\section*{Orientation ratio of interstitial injection, from linear to parabolic growth}

Two silicon wafers, with (111) and (100) surfaces, are oxidised in the same gas at the same temperature. Each growing oxide injects silicon self-interstitials, and each interface also removes them. The ratio of the two interstitial excesses at equal oxide thickness $x$ is derived here.

\subsection*{1. Premises and conventions}

Fluxes are numbers of particles per unit area and time. Subscripts 111 and 100 name the surface; a symbol without subscript holds for either. The excess is
\begin{equation}
E = C_I - C_I^{\mathrm{eq}},
\label{eq:excess}
\end{equation}
with $C_I$ the interstitial concentration in silicon at the interface and $C_I^{\mathrm{eq}}$ its equilibrium value, which is the same for both wafers. Dividing $E$ by $C_I^{\mathrm{eq}}$ to obtain a relative supersaturation therefore leaves the ratio of excesses unchanged.

\begin{itemize}
\item[P1.] The oxide is planar. Oxidant passes from gas into oxide, through the oxide, and into the interface reaction. Each of the three fluxes is linear in concentration, and in the quasi-steady state all three are equal.
\item[P2.] The oxidant diffusivity $D$, the equilibrium oxidant concentration $c^*$ in the oxide, the gas transfer coefficient $h$ and the oxide density are equal for both wafers. The interface reaction constants differ, with $\kappa_{111}>\kappa_{100}$.
\item[P3.] For each silicon atom bound into oxide, $\theta$ interstitials are injected. The number $\theta$ is constant and equal for both wafers.
\item[P4.] The interface removes interstitials with flux $kE$. The coefficient $k$ is a velocity, independent of $x$ and of the growth rate, but dependent on orientation.
\item[P5.] Injection and surface loss balance at each instant. Storage, flux into the bulk and the sweeping of interstitials by the moving interface are left out of the balance.
\end{itemize}

If $\varphi$ denotes the injected fraction of all silicon atoms removed from the crystal, then $\varphi=\theta/(1+\theta)$. This function is strictly increasing, so equal $\theta$ and equal $\varphi$ are the same premise.

\subsection*{2. Growth rate at a given thickness}

Let $c_o$ and $c_i$ be the oxidant concentrations in the oxide at its outer surface and at the silicon interface. By P1 the common flux $F$ satisfies
\begin{equation}
F = h(c^*-c_o) = \frac{D}{x}(c_o-c_i) = \kappa c_i .
\label{eq:fluxes}
\end{equation}
Each equality gives one concentration drop:
\begin{equation}
c^*-c_o=\frac{F}{h},\qquad c_o-c_i=\frac{Fx}{D},\qquad c_i=\frac{F}{\kappa}.
\end{equation}
Adding the three removes $c_o$ and $c_i$:
\begin{equation}
c^* = F\left(\frac1h+\frac{x}{D}+\frac1\kappa\right).
\label{eq:series}
\end{equation}
The three transport steps act as resistances in series.

Let $N$ be the number of oxidant molecules consumed per unit volume of oxide formed. Then $N\,dx/dt=F$. Solving \eqref{eq:series} for $F$ and multiplying numerator and denominator by $2D$ gives
\begin{equation}
\frac{dx}{dt}=\frac{B}{A+2x},\qquad
B=\frac{2Dc^*}{N},\qquad
A=2D\left(\frac1\kappa+\frac1h\right).
\label{eq:rate}
\end{equation}

The constant $B$ does not contain $\kappa$, so P2 gives $B_{111}=B_{100}=B$. The constant $A$ does contain it, and $\kappa_{111}>\kappa_{100}$ gives
\begin{equation}
A_{111}<A_{100}.
\label{eq:order}
\end{equation}
For $2x\ll A$ the rate tends to $B/A$, the linear regime, which depends on orientation. For $2x\gg A$ it tends to $B/(2x)$, the parabolic regime, from which orientation has dropped out.

With $x=0$ at $t=0$, separating variables in \eqref{eq:rate} and integrating gives
\begin{equation}
x^2+Ax=Bt .
\label{eq:time}
\end{equation}
Completing the square and taking the positive root,
\begin{equation}
A+2x=\sqrt{A^2+4Bt}.
\label{eq:root}
\end{equation}

\subsection*{3. Injection and surface balance}

Let $\nu$ be the number of SiO$_2$ formula units per unit volume of oxide. Each contains one silicon atom, so growth binds $\nu\,dx/dt$ silicon atoms per unit area and time. By P3 the injected flux is
\begin{equation}
G=\theta\nu\frac{dx}{dt}=\frac{\theta\nu B}{A+2x}.
\label{eq:inject}
\end{equation}
P4 and P5 require $G=kE$. Hence
\begin{equation}
E(x)=\frac{\theta\nu B}{k\,(A+2x)} .
\label{eq:E}
\end{equation}
The excess falls as the oxide thickens, because the injected flux follows the growth rate while the loss coefficient stays fixed.

\subsection*{4. The orientation ratio}

Write \eqref{eq:E} once for each wafer at the same $x$ and divide. The factors $\theta$, $\nu$ and $B$ are common and cancel:
\begin{equation}
\boxed{\;
\frac{E_{111}}{E_{100}}
=\frac{k_{100}}{k_{111}}\;
\frac{A_{100}+2x}{A_{111}+2x}\;}
\label{eq:main}
\end{equation}
The first factor compares surface losses. The second is the ratio of growth rates, (111) over (100), at equal thickness. Abbreviate them as
\begin{equation}
r=\frac{k_{100}}{k_{111}},\qquad
g(x)=\frac{A_{100}+2x}{A_{111}+2x}.
\end{equation}

\subsection*{5. From linear to parabolic growth}

The two limits of \eqref{eq:main} are
\begin{equation}
\lim_{x\to0}\frac{E_{111}}{E_{100}}=r\,\frac{A_{100}}{A_{111}},
\qquad
\lim_{x\to\infty}\frac{E_{111}}{E_{100}}=r .
\label{eq:limits}
\end{equation}
In the thin limit the full anisotropy of the linear rate constant $B/A$ multiplies the loss ratio. In the thick limit diffusion through the oxide sets both growth rates, and the loss ratio remains.

The passage between the limits is monotonic, since by \eqref{eq:order}
\begin{equation}
\frac{dg}{dx}=-\frac{2(A_{100}-A_{111})}{(A_{111}+2x)^2}<0 .
\end{equation}
Its thickness scale follows from the departure of $g$ from one:
\begin{equation}
g(x)-1=\frac{A_{100}-A_{111}}{A_{111}+2x},
\qquad
\frac{g(x)-1}{g(0)-1}=\frac{A_{111}}{A_{111}+2x}.
\label{eq:remain}
\end{equation}
The growth anisotropy, measured by $g-1$, has fallen to half its initial value at $x=A_{111}/2$. The smaller of the two $A$ values sets this scale.

\paragraph{Which surface has the larger excess.}
Setting $r\,g(x_c)=1$ gives $r(A_{100}+2x_c)=A_{111}+2x_c$, and for $r\neq1$
\begin{equation}
x_c=\frac{rA_{100}-A_{111}}{2(1-r)} .
\label{eq:cross}
\end{equation}
Because $r\,g$ decreases from $rA_{100}/A_{111}$ towards $r$, there are three cases.
\begin{itemize}
\item $r\ge1$: the (111) excess is larger at every finite thickness.
\item $A_{111}/A_{100}<r<1$: the (111) excess is larger below $x_c$ and smaller above it.
\item $r\le A_{111}/A_{100}$: the (111) excess is smaller at every $x>0$. Faster growth does not make up for stronger surface loss.
\end{itemize}

\subsection*{6. Equal time instead of equal thickness}

Equation \eqref{eq:main} compares equal thicknesses. For equal oxidation times from bare silicon, insert \eqref{eq:root} into \eqref{eq:E} for each wafer:
\begin{equation}
\left.\frac{E_{111}}{E_{100}}\right|_{t}
= r\,\sqrt{\frac{A_{100}^2+4Bt}{A_{111}^2+4Bt}} .
\label{eq:equaltime}
\end{equation}
This also runs from $rA_{100}/A_{111}$ to $r$.

Let $x$ be the thickness on (100) at time $t>0$. By \eqref{eq:time} and \eqref{eq:order}, $x^2+A_{111}x<Bt$, so the (111) oxide is thicker than $x$ at that time. Its denominator $A_{111}+2x_{111}$ exceeds $A_{111}+2x$, and the equal-time ratio lies below the equal-thickness ratio evaluated at $x$.

\subsection*{7. Excess accumulated during growth}

Integrate $E=(\theta\nu/k)\,dx/dt$ from bare silicon to thickness $x$:
\begin{equation}
\int_0^{t(x)}E\,dt=\frac{\theta\nu}{k}\int_0^{x}dx'=\frac{\theta\nu x}{k}.
\label{eq:dose}
\end{equation}
Neither $A$ nor $B$ appears. At equal thickness the accumulated excesses therefore have the ratio
\begin{equation}
\frac{\int E_{111}\,dt}{\int E_{100}\,dt}=r
\end{equation}
for every $x>0$, including thin oxides. Faster growth on (111) raises the instantaneous excess and shortens the oxidation by amounts that cancel in the integral.

The time average does retain the growth anisotropy. Dividing \eqref{eq:dose} by $t(x)=x(x+A)/B$ gives
\begin{equation}
\overline{E}=\frac{\theta\nu B}{k(A+x)},\qquad
\frac{\overline{E}_{111}}{\overline{E}_{100}}=r\,\frac{A_{100}+x}{A_{111}+x}.
\label{eq:mean}
\end{equation}
The average carries $x$ where the instantaneous ratio carries $2x$. It equals the instantaneous ratio at half the final thickness.

\subsection*{8. A linear bulk sink}

Relax P5 by letting a flux $sE$ enter the silicon, with the same velocity $s>0$ for both wafers. The balance becomes $G=(k+s)E$, and the steps of Section 4 give
\begin{equation}
\frac{E_{111}}{E_{100}}=\frac{k_{100}+s}{k_{111}+s}\,g(x).
\end{equation}
The growth factor is unchanged. The thick-oxide limit shifts by
\begin{equation}
\frac{k_{100}+s}{k_{111}+s}-\frac{k_{100}}{k_{111}}
=\frac{s\,(k_{111}-k_{100})}{k_{111}(k_{111}+s)} .
\end{equation}
A shared sink thus moves the loss ratio towards one. With $s=0$, the boxed result returns.

\subsection*{9. Illustration: a steam oxide}

Take a steam oxide of thickness $x=100$ nm grown at 900 $^\circ$C from bare silicon, under P1 to P5. The model parameters at this temperature are assumed: $A_{100}=1000$ nm, $A_{111}=600$ nm, $B=50$ nm$^2$/s and $k_{100}/k_{111}=0.5$. The numbers below belong to this model system.

The growth factor is
\begin{equation}
g=\frac{1000+2\times 100}{600+2\times 100}=1.50,
\end{equation}
and the boxed result gives
\begin{equation}
\frac{E_{111}}{E_{100}}=0.5\times 1.50=0.750.
\end{equation}
The thin and thick limits are 0.833 and 0.5. By \eqref{eq:remain}, a fraction 0.750 of the initial growth anisotropy $g(0)-1$ remains at this thickness.

The assumed loss ratio lies below $A_{111}/A_{100}=0.600$. The third case of Section 5 applies: the (111) wafer grows faster and yet has the smaller excess.

Three loss ratios $k_{100}/k_{111}$, one for each case of Section 5, are compared in the figure, which shows $E_{111}/E_{100}$ against the common oxide thickness with $A_{100}=1000$ nm and $A_{111}=600$ nm held fixed. All three curves fall as the oxide thickens, but only the middle one crosses the line of equal excesses, at $x_c$. The top curve stays above that line, and the bottom curve, which belongs to the loss ratio assumed here, stays below it.

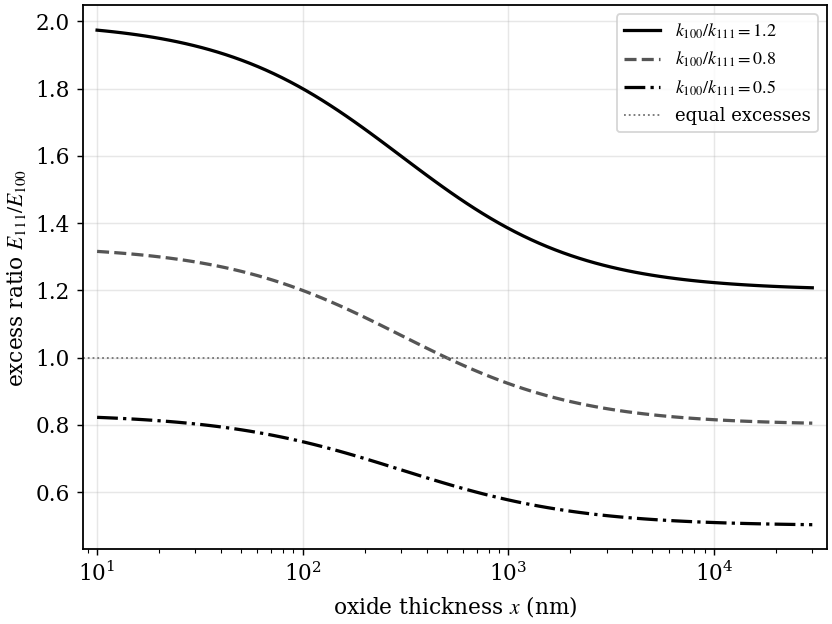

By \eqref{eq:time}, the oxidation takes 2200 s on (100) and 1400 s on (111). The time-averaged excesses have the ratio 0.786, while the accumulated excesses have the ratio 0.5. If both wafers are instead compared at the time when the (100) oxide reaches 100 nm, the (111) oxide is 147 nm thick and the instantaneous ratio is 0.671.